## Appendix A. The BCS surface resistance and its minimum as a function of mean free path

### A.1 Premises and conventions

A superconductor fills the half-space $z>0$ and is driven at angular frequency $\omega$ by a field parallel to its surface. SI units are used, complex amplitudes carry the time factor $\exp(-i\omega t)$, the electron charge is $-e$, and $k$ is Boltzmann's constant. The electric field is written $\mathcal E$, the conductivity $\sigma=\sigma_1+i\sigma_2$, and the surface impedance $Z=R_s-iX_s$. The derivation rests on five premises.

1. **Normal state.** The electrons form an isotropic parabolic band with density $n$, mass $m$ and Fermi velocity $v_F$. Nonmagnetic impurities scatter them elastically, with relaxation time $\tau$ and mean free path $l=v_F\tau$, and the normal conductivity has the Drude form $\sigma_n/(1-i\omega\tau)$. All energies that enter, including $\hbar/\tau$, are small compared with the Fermi energy, so that averaged matrix elements depend on energy differences alone.
2. **Pairing.** Time-reversed states are paired in BCS mean-field theory, with a real, uniform gap $\Delta$. The quantities $n$, $m$, $v_F$ and $\Delta$ are held fixed when $l$ is varied.
3. **Linear response.** The field is weak and transverse and leaves $\Delta$ unchanged. The quasiparticles have the equilibrium distribution $f(E)=1/[\exp(E/kT)+1]$. The displacement current is dropped.
4. **Local limit.** The mean free path is short compared with the penetration depth, $l\ll\lambda$, and the conductivity is taken at zero wave vector.
5. **Energy scales.** The frequency and temperature satisfy $\hbar\omega\ll kT\ll\Delta$.

One further condition on $l$ is imposed in Section A.5. The normal conductivity, the London depth, the coherence length and the reduced mean free path are defined by

$$\sigma_n=\frac{ne^2\tau}{m},\qquad \frac1{\lambda_L^2}=\frac{\mu_0ne^2}{m},\qquad \xi_0=\frac{\hbar v_F}{\pi\Delta},\qquad r=\frac{l}{\xi_0}. \tag{A1}$$

In terms of $r$, the scattering energy $\Gamma$ and the normal conductivity are

$$\Gamma\equiv\frac{\hbar}{\tau}=\frac{\pi\Delta}{r},\qquad \sigma_n=\frac{\hbar\,r}{\pi\mu_0\lambda_L^2\Delta}. \tag{A2}$$

### A.2 Surface impedance of a local conductor

Take the electric field along $x$ and the magnetic field along $y$. With the local relation $j=\sigma\mathcal E$, the laws of Faraday and Ampère read

$$\frac{d\mathcal E}{dz}=i\omega\mu_0H,\qquad -\frac{dH}{dz}=\sigma\mathcal E .$$

Eliminating $H$ gives $d^2\mathcal E/dz^2=\kappa^2\mathcal E$, where

$$\kappa^2=-i\omega\mu_0\sigma=\frac1{\lambda^2}\left(1-i\frac{\sigma_1}{\sigma_2}\right),\qquad \frac1{\lambda^2}\equiv\mu_0\omega\sigma_2 . \tag{A3}$$

The solution that decays into the metal is proportional to $\exp(-\kappa z)$ with $\operatorname{Re}\kappa>0$. The surface impedance is the ratio $\mathcal E/H$ at $z=0$, and Faraday's law gives

$$Z=-\frac{i\omega\mu_0}{\kappa}=-i\mu_0\omega\lambda\left(1-i\frac{\sigma_1}{\sigma_2}\right)^{-1/2}.$$

The time-averaged Poynting flux into the surface is $\tfrac12\operatorname{Re}(\mathcal EH^*)=\tfrac12R_s|H|^2$, so $R_s$ measures the loss per unit area. For $\sigma_1\ll\sigma_2$, an inequality verified in Section A.7, the last factor in $Z$ expands to $1+i\sigma_1/2\sigma_2$. Hence $X_s=\mu_0\omega\lambda$ and $R_s=\mu_0\omega\lambda\,\sigma_1/2\sigma_2$. Eliminating $\sigma_2$ with (A3) yields

$$R_s=\tfrac12\mu_0^2\omega^2\lambda^3\sigma_1 . \tag{A4}$$

It remains to calculate $\sigma_1$ and $\lambda$ as functions of $l$.

### A.3 Matrix elements of the current

Let $a$ and $b$ label the one-electron eigenstates of the normal metal, impurities included, in a periodic volume $\mathcal V$. Their energies $\epsilon_a$ are measured from the Fermi level. The one-electron Hamiltonian is real, so the orbitals can be chosen real, and each is then its own time reverse. The matrix $p_{ab}$ of the momentum component $p_x$ is imaginary and Hermitian in this basis, and therefore antisymmetric: $p_{ba}=-p_{ab}$.

A vector potential $A$ along $x$, taken uniform by premise 4, adds to the Hamiltonian

$$H'=\frac{eA}{m}P+\frac{ne^2\mathcal V}{2m}A^2,\qquad P=\sum_{ab\alpha}p_{ab}\,c^\dagger_{a\alpha}c_{b\alpha}, \tag{A5}$$

where $\alpha$ is the spin. The impurities enter the response through the disorder average of

$$S(\epsilon'-\epsilon)=\frac{2\pi\hbar e^2}{m^2\mathcal V}\sum_{ab}|p_{ab}|^2\,\delta(\epsilon-\epsilon_a)\,\delta(\epsilon'-\epsilon_b). \tag{A6}$$

This function is fixed by the absorption in the normal state. A field $\mathcal E_0\cos\omega t$ corresponds to $A=-(\mathcal E_0/\omega)\sin\omega t$. By the golden rule it drives the transition $a\to b$ at the rate

$$\frac{2\pi}{\hbar}\left(\frac{e\mathcal E_0}{2m\omega}\right)^2|p_{ab}|^2\,\delta(\epsilon_b-\epsilon_a-\hbar\omega).$$

Absorption minus stimulated emission carries the occupation factor $f_a(1-f_b)-f_b(1-f_a)=f_a-f_b$. Multiplying by $\hbar\omega$, summing over orbitals and both spins, and equating the result to the absorbed power $\tfrac12\sigma_1\mathcal E_0^2\mathcal V$, we obtain for the normal metal

$$\sigma_1^{N}=\frac1{\hbar\omega}\iint d\epsilon\,d\epsilon'\,S(\epsilon'-\epsilon)\,[f(\epsilon)-f(\epsilon')]\,\delta(\epsilon'-\epsilon-\hbar\omega). \tag{A7}$$

Since $\int[f(\epsilon)-f(\epsilon+\hbar\omega)]\,d\epsilon=\hbar\omega$, this equals $S(\hbar\omega)$. Comparison with the real part of the Drude conductivity determines $S$ and its integral:

$$S(s)=\frac{\sigma_n}{1+s^2/\Gamma^2},\qquad \frac1{\pi\hbar}\int_{-\infty}^{\infty}S(s)\,ds=\frac{\sigma_n\Gamma}{\hbar}=\frac{ne^2}{m}. \tag{A8}$$

### A.4 Coherence factors

By premise 2, the pairing term is $-\Delta\sum_a(c^\dagger_{a\uparrow}c^\dagger_{a\downarrow}+\text{h.c.})$. The mean-field Hamiltonian is diagonalised, orbital by orbital, by the Bogoliubov transformation

$$c_{a\uparrow}=u_a\gamma_{a\uparrow}+v_a\gamma^\dagger_{a\downarrow},\qquad c_{a\downarrow}=u_a\gamma_{a\downarrow}-v_a\gamma^\dagger_{a\uparrow}.$$

The quasiparticle energy and the positive amplitudes are

$$E=\sqrt{\epsilon^2+\Delta^2},\qquad u^2=\frac12\left(1+\frac\epsilon E\right),\qquad v^2=\frac12\left(1-\frac\epsilon E\right),\qquad uv=\frac{\Delta}{2E}.$$

Insert the transformation into $P$. The terms $p_{ab}v_av_b\gamma_{a\alpha}\gamma^\dagger_{b\alpha}$ change sign once when the operators are anticommuted, and once more when the labels are exchanged, because $p_{ba}=-p_{ab}$. They therefore add to the terms in $u_au_b$. The same two operations bring the pair terms from the two spins to a common form, with the result

$$P=\sum_{ab}p_{ab}\,L_{ab}\sum_\alpha\gamma^\dagger_{a\alpha}\gamma_{b\alpha}+\sum_{ab}\left(p_{ab}\,M_{ab}\,\gamma^\dagger_{a\uparrow}\gamma^\dagger_{b\downarrow}+\text{h.c.}\right), \tag{A9}$$

where $L_{ab}=u_au_b+v_av_b$ and $M_{ab}=u_av_b-v_au_b$. The first sum scatters existing quasiparticles, and the second creates or destroys them in pairs. Squaring, with primes marking the second state, gives the coherence factors

$$L^2=\frac12\left(1+\frac{\epsilon\epsilon'+\Delta^2}{EE'}\right),\qquad M^2=\frac12\left(1-\frac{\epsilon\epsilon'+\Delta^2}{EE'}\right). \tag{A10}$$

### A.5 The dissipative conductivity

Creating a pair costs at least $2\Delta$, which exceeds $\hbar\omega$ by premise 5. The absorption is therefore due to the scattering term of (A9). This term has the form of the normal-state operator with $p_{ab}$ replaced by $p_{ab}L_{ab}$, so the argument that led to (A7) gives

$$\sigma_1=\frac1{\hbar\omega}\iint d\epsilon\,d\epsilon'\,S(\epsilon'-\epsilon)\,L^2\,[f(E)-f(E')]\,\delta(E'-E-\hbar\omega).$$

Each energy $E$ corresponds to two values of $\epsilon$, of opposite sign, and $|d\epsilon|=E\,dE/|\epsilon|$. Of the four sign combinations of $\epsilon$ and $\epsilon'$, two have equal signs and two have opposite signs. Adding them gives

$$\sigma_1=\frac1{\hbar\omega}\int_\Delta^\infty dE\,[f(E)-f(E')]\,\Big[(g+1)\,S(|\epsilon'|-|\epsilon|)+(g-1)\,S(|\epsilon'|+|\epsilon|)\Big], \tag{A11}$$

with

$$E'=E+\hbar\omega,\qquad g=\frac{EE'+\Delta^2}{\sqrt{E^2-\Delta^2}\,\sqrt{E'^2-\Delta^2}}.$$

Write $E=\Delta+\zeta$. The thermal factor confines $\zeta$ to values of order $kT$, where $\epsilon^2\simeq2\Delta\zeta$. The square of the larger argument of $S$ is then of order $8\Delta kT$. We impose the condition

$$\eta\equiv\frac{8\Delta\,kT}{\Gamma^2}=\frac{8}{\pi^2}\,\frac{kT}{\Delta}\,r^2\ll1, \tag{A12}$$

under which both values of $S$ may be replaced by $\sigma_n$. Because $kT\ll\Delta$, this condition is met for $l$ of order $\xi_0$ as well as for $l\ll\xi_0$. Equation (A11) reduces to the Mattis–Bardeen form

$$\sigma_1=\frac{2\sigma_n}{\hbar\omega}\int_\Delta^\infty g\,[f(E)-f(E')]\,dE. \tag{A13}$$

To leading order in $kT/\Delta$ and $\hbar\omega/\Delta$, the two factors of the integrand are

$$g\simeq\frac{\Delta}{\sqrt{\zeta(\zeta+\hbar\omega)}},\qquad f(E)-f(E')\simeq\mathrm e^{-\Delta/kT}\,\mathrm e^{-\zeta/kT}\left(1-\mathrm e^{-2w}\right),$$

where $w=\hbar\omega/2kT$. The substitution $\zeta=\tfrac12\hbar\omega(\cosh\theta-1)$ turns $d\zeta/\sqrt{\zeta(\zeta+\hbar\omega)}$ into $d\theta$. It leads to the integral representation of the modified Bessel function $K_0$:

$$\int_0^\infty\frac{\mathrm e^{-\zeta/kT}\,d\zeta}{\sqrt{\zeta(\zeta+\hbar\omega)}}=\mathrm e^{w}\int_0^\infty\mathrm e^{-w\cosh\theta}\,d\theta=\mathrm e^{w}K_0(w).$$

Since $\mathrm e^w(1-\mathrm e^{-2w})=2\sinh w$, it follows that

$$\sigma_1=\sigma_n\,\frac{4\Delta}{\hbar\omega}\,\sinh w\;K_0(w)\,\mathrm e^{-\Delta/kT}.$$

For $w\ll1$ we have $\sinh w\simeq w$ and $K_0(w)\simeq\ln(2/w)-\gamma_E$, where $\gamma_E$ is Euler's constant. Thus

$$\sigma_1=\sigma_n\,\frac{2\Delta}{kT}\,\ln\!\left(\frac{C\,kT}{\hbar\omega}\right)\mathrm e^{-\Delta/kT},\qquad C=4\,\mathrm e^{-\gamma_E}, \tag{A14}$$

with $C$ = 2.25. The logarithm arises because $L^2\to1$ at the gap edge, so that the square-root singularities of the initial and final densities of states combine to $g\simeq\Delta/\zeta$ in the range $\hbar\omega\ll\zeta\ll kT$. The mean free path enters (A14) through $\sigma_n$ alone, and so $\sigma_1\propto l$.

### A.6 The penetration depth

We take $\sigma_2$ at lowest order in $\hbar\omega/\Delta$ and $\exp(-\Delta/kT)$, that is, from the response of the ground state to a static vector potential. If that response is $j=-QA$, then $\mathcal E=i\omega A$ gives $\sigma_2=Q/\omega$, and (A3) gives $\lambda^{-2}=\mu_0Q$.

The ground state contains no quasiparticles, so $P$ acts on it through the pair-creation term of (A9). To second order in $A$, the perturbation (A5) changes the energy density by

$$\delta U=\frac{ne^2}{2m}A^2-\frac{e^2A^2}{m^2\mathcal V}\sum_{ab}\frac{|p_{ab}|^2M_{ab}^2}{E_a+E_b}.$$

Using $j=-\partial\,\delta U/\partial A$ and the definition (A6), we find

$$Q=\frac{ne^2}{m}-\frac1{\pi\hbar}\iint d\epsilon\,d\epsilon'\,S(\epsilon'-\epsilon)\,\frac{M^2}{E+E'}. \tag{A15}$$

Put $s=\epsilon'-\epsilon$. Multiplying the numerator and denominator of the last factor by $E'-E$, and using $E'^2-E^2=s(\epsilon+\epsilon')$, gives the identity

$$\frac{M^2}{E+E'}=\frac1{2s}\left(\frac{\epsilon'}{E'}-\frac{\epsilon}{E}\right)-\frac{\Delta^2}{EE'(E+E')}.$$

The function $\epsilon/E$ runs from $-1$ to $1$, so at fixed $s$ the bracket integrates over $\epsilon$ to $2s$, and the first term integrates to unity. By the sum rule in (A8), its contribution cancels $ne^2/m$ in (A15). What remains is

$$Q=\frac{\Delta^2}{\pi\hbar}\iint\frac{S(s)\,d\epsilon\,ds}{EE'(E+E')}. \tag{A16}$$

The integrations are carried out with the formula

$$\int_{-\infty}^\infty\frac{d\nu}{(\nu^2+E^2)(\nu^2+E'^2)}=\frac{\pi}{EE'(E+E')}. \tag{A17}$$

Read from right to left, it replaces the denominator in (A16) by a product of two Lorentzians in $\epsilon$, since $\nu^2+E^2=\epsilon^2+W^2$ with $W=\sqrt{\nu^2+\Delta^2}$. Their convolution is

$$\int_{-\infty}^\infty\frac{d\epsilon}{(\epsilon^2+W^2)\,[(\epsilon+s)^2+W^2]}=\frac{2\pi}{W(s^2+4W^2)}.$$

The integral over $s$ is again of the type (A17):

$$\int_{-\infty}^\infty\frac{\sigma_n\Gamma^2}{s^2+\Gamma^2}\,\frac{2\pi\,ds}{W(s^2+4W^2)}=\frac{\pi^2\sigma_n\Gamma}{W^2(2W+\Gamma)}.$$

Collecting the factors and using $\sigma_n\Gamma/\hbar=ne^2/m$ gives

$$Q=\frac{ne^2}{m}\,\Delta^2\int_0^\infty\frac{d\nu}{W^2\,(W+\Gamma/2)}.$$

With $\nu=\Delta\sinh\theta$ this becomes

$$\frac{\lambda_L^2}{\lambda^2}=F(\beta)\equiv\int_0^\infty\frac{d\theta}{\cosh\theta\,(\cosh\theta+\beta)},\qquad \beta=\frac{\Gamma}{2\Delta}=\frac{\pi}{2r}. \tag{A18}$$

Partial fractions separate the integral into two parts:

$$F(\beta)=\frac1\beta\left[\frac\pi2-J(\beta)\right],\qquad J(\beta)=\int_0^\infty\frac{d\theta}{\cosh\theta+\beta}=\frac{\operatorname{arcosh}\beta}{\sqrt{\beta^2-1}}. \tag{A19}$$

The closed form of $J$ follows from the substitution $q=\tanh(\theta/2)$ and holds for $\beta>1$. For $\beta<1$ the same substitution gives $\arccos\beta/\sqrt{1-\beta^2}$.

For $l\gg\xi_0$, $F\to F(0)=1$ and $\lambda\to\lambda_L$. For $l\ll\xi_0$, $J\to0$, so that $F\simeq\pi/2\beta=r$ and $\lambda^2\simeq\lambda_L^2\xi_0/l$. Both limits are reproduced by the interpolation

$$\lambda\simeq\lambda_L\sqrt{1+\xi_0/l}. \tag{A20}$$

Its error can be bounded. With $\chi=1/\cosh\theta$, we have $F=\int_0^\infty\chi^2\,d\theta/(1+\beta\chi)$, and the integrals of $\chi$, $\chi^2$ and $\chi^3$ are $\pi/2$, $1$ and $\pi/4$. Jensen's inequality for the convex function $1/(1+\beta\chi)$, with the normalised weight $\chi^2d\theta$, gives $F\ge1/(1+\pi\beta/4)$. For the concave function $\chi/(1+\beta\chi)$, with the normalised weight $(2/\pi)\chi\,d\theta$, it gives $F\le1/(1+2\beta/\pi)$. Therefore

$$1+\frac{\xi_0}{l}\;\le\;\frac{\lambda^2}{\lambda_L^2}\;\le\;1+\frac{\pi^2}{8}\,\frac{\xi_0}{l}, \tag{A21}$$

and the interpolation (A20) is a lower bound on $\lambda$.

### A.7 The surface resistance and its minimum

The expansion leading to (A4) can now be justified. Equations (A2), (A3), (A14) and (A18) give

$$\frac{\sigma_1}{\sigma_2}=\frac2\pi\,\frac rF\,\frac{\hbar\omega}{kT}\,\ln\!\left(\frac{C\,kT}{\hbar\omega}\right)\mathrm e^{-\Delta/kT}.$$

By (A21), $r/F\le r+\pi^2/8$. Premise 5 therefore ensures $\sigma_1\ll\sigma_2$ for $r$ of order unity or smaller.

Inserting (A14) into (A4) gives the BCS surface resistance,

$$\boxed{R_s=\mu_0^2\,\omega^2\lambda^3\sigma_n\,\frac{\Delta}{kT}\,\ln\!\left(\frac{C\,kT}{\hbar\omega}\right)\mathrm e^{-\Delta/kT}} \tag{A22}$$

under premises 1–5 and condition (A12). Its dependence on $l$ lies in the product $\lambda^3\sigma_n$. With (A2) and (A18) it factorises as

$$R_s=R_0\,\Phi(r),\qquad \Phi=r\,F^{-3/2},\qquad R_0=\frac{\mu_0\omega\lambda_L}{\pi}\,\frac{\hbar\omega}{kT}\,\ln\!\left(\frac{C\,kT}{\hbar\omega}\right)\mathrm e^{-\Delta/kT}. \tag{A23}$$

The scale $R_0$ does not contain $l$, and $\Phi$ contains neither $\omega$ nor $T$. The position of the minimum in $r$ is thus independent of frequency and temperature within the stated range.

**With the interpolated penetration depth.** Using (A20) in place of $F$ replaces $\Phi$ by

$$\Phi_0(r)=r\left(1+\frac1r\right)^{3/2}=\frac{(1+r)^{3/2}}{r^{1/2}},\qquad \frac{d\ln\Phi_0}{dr}=\frac{2r-1}{2r(1+r)}. \tag{A24}$$

The derivative is negative for $r<1/2$ and positive for $r>1/2$. On the first side, $\lambda^3$ falls faster with increasing $l$ than $\sigma_1$ rises, and $R_s\propto l^{-1/2}$ for $r\ll1$. On the second side, $\lambda$ approaches $\lambda_L$ and the growth of $\sigma_1\propto l$ prevails. The minimum is

$$\boxed{l_{\min}=\frac{\xi_0}{2},\qquad R_{s,\min}=\frac{3\sqrt3}{2}\,R_0} \tag{A25}$$

At this point $\eta=2kT/\pi^2\Delta$, so that (A12) follows from premise 5. Also $\lambda=\sqrt3\,\lambda_L$, so that premise 4 requires $\xi_0\ll2\sqrt3\,\lambda_L$.

**With the penetration depth (A18).** The function $r(1+c/r)^{3/2}$ has the least value $3\sqrt3\,c/2$ for any constant $c>0$. The bounds (A21) therefore place the least value of $\Phi$ between $3\sqrt3/2$ and $\pi^2/8$ times that number. To locate the minimum, differentiate (A23) using (A19) and $d\ln\beta=-d\ln r$:

$$\frac{d\ln\Phi}{d\ln r}=-\frac{\pi/2-J+3\beta J'}{2\,(\pi/2-J)},\qquad J'=\frac{dJ}{d\beta}=\frac{1-\beta J}{\beta^2-1}. \tag{A26}$$

Solved numerically, the numerator vanishes at $\beta$ = 3.172, where $\Phi$ has a minimum. This corresponds to $l_{\min}/\xi_0$ = 0.495 and $\Phi$ = 2.95, against $1/2$ and 2.60 from the interpolation. Replacing (A20) by (A18) thus lowers $l_{\min}$ by 0.97 % and raises the minimum resistance by 13 %.

### A.8 Numerical illustration

The wall of a niobium cavity driven at $\omega/2\pi$ = 1.3 GHz and held at $T$ = 2.0 K is represented by a model superconductor. Its assumed parameters are $\Delta$ = 1.5 meV, $\lambda_L$ = 50 nm and $\xi_0$ = 30 nm, and the results below belong to this model.

The ratios of premise 5 are $\hbar\omega/kT$ = 0.0312 and $kT/\Delta$ = 0.115. The logarithm in (A22) equals 4.28 and the activation factor $\exp(-\Delta/kT)$ equals 1.66 × 10⁻⁴. Equation (A23) then gives $R_0$ = 3.62 nΩ, and (A25) predicts a minimum of 9.40 nΩ at $l$ = 15 nm.

At this mean free path, (A2) gives $\sigma_n$ = 2.22 × 10⁷ S/m, (A14) gives $\sigma_1/\sigma_n$ = 0.0124, and (A18) gives $\lambda$ = 90.3 nm. The remaining expansion parameters are $\sigma_1/\sigma_2$ = 2.30 × 10⁻⁵, $\eta$ = 0.0233 and $l/\lambda$ = 0.17.

The table lists three evaluations of the surface resistance in the local limit. The first uses the interpolation (A24), and the second uses (A23) with $F$ from (A19). The third inserts into (A4) the numerically integrated conductivity (A11), which retains the Fermi functions and the energy dependence of $S$. The column for $\lambda$ and the third evaluation both use (A18).

| $l$ (nm) | $\lambda$ (nm) | $l/\lambda$ | $R_0\Phi_0$ (nΩ) | $R_0\Phi$ (nΩ) | $R_s$ from (A11) (nΩ) |
|---|---|---|---|---|---|
| 3 | 170 | 0.018 | 13.20 | 14.35 | 14.54 |
| 8 | 113 | 0.071 | 9.99 | 11.23 | 11.37 |
| 15 | 90 | 0.17 | 9.40 | 10.67 | 10.79 |
| 22 | 80 | 0.27 | 9.64 | 10.92 | 11.01 |
| 30 | 74 | 0.41 | 10.23 | 11.51 | 11.56 |

The largest relative difference between the last two columns is 1.4 %, and all three resistance columns take their lowest tabulated value at $l=\xi_0/2$.

Compared with $R_0\Phi$, the interpolation $R_0\Phi_0$ lies lower at every mean free path but has its minimum at almost the same place, $l=\xi_0/2$. The figure shows both against $l$ for the model superconductor at 1.3 GHz and 2.0 K, with the tabulated values from (A11) as points just above the upper curve. The minimum is shallow, and the two curves reach 10.7 nΩ and 9.40 nΩ there, respectively.

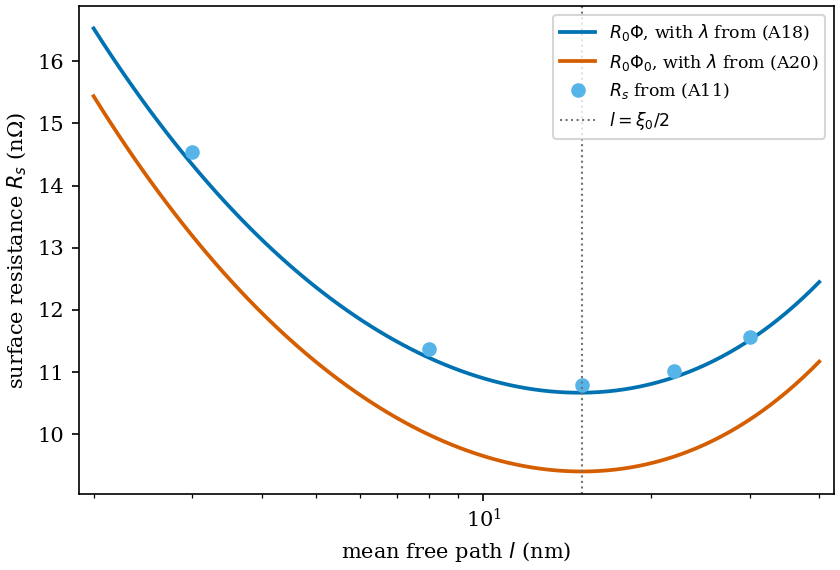

The cavity stores the energy $\tfrac12\mu_0\int|H|^2dV$ and loses the power $\tfrac12R_s\oint|H|^2da$ in its wall. Its quality factor, $\omega$ times the ratio of the two, is $Q_0=G/R_s$, with the geometry factor $G=\mu_0\omega\int|H|^2dV/\oint|H|^2da$. For an assumed $G$ = 270 Ω, the resistance of 10.8 nΩ found from (A11) at $l=\xi_0/2$ gives the model cavity $Q_0$ = 2.5 × 10¹⁰.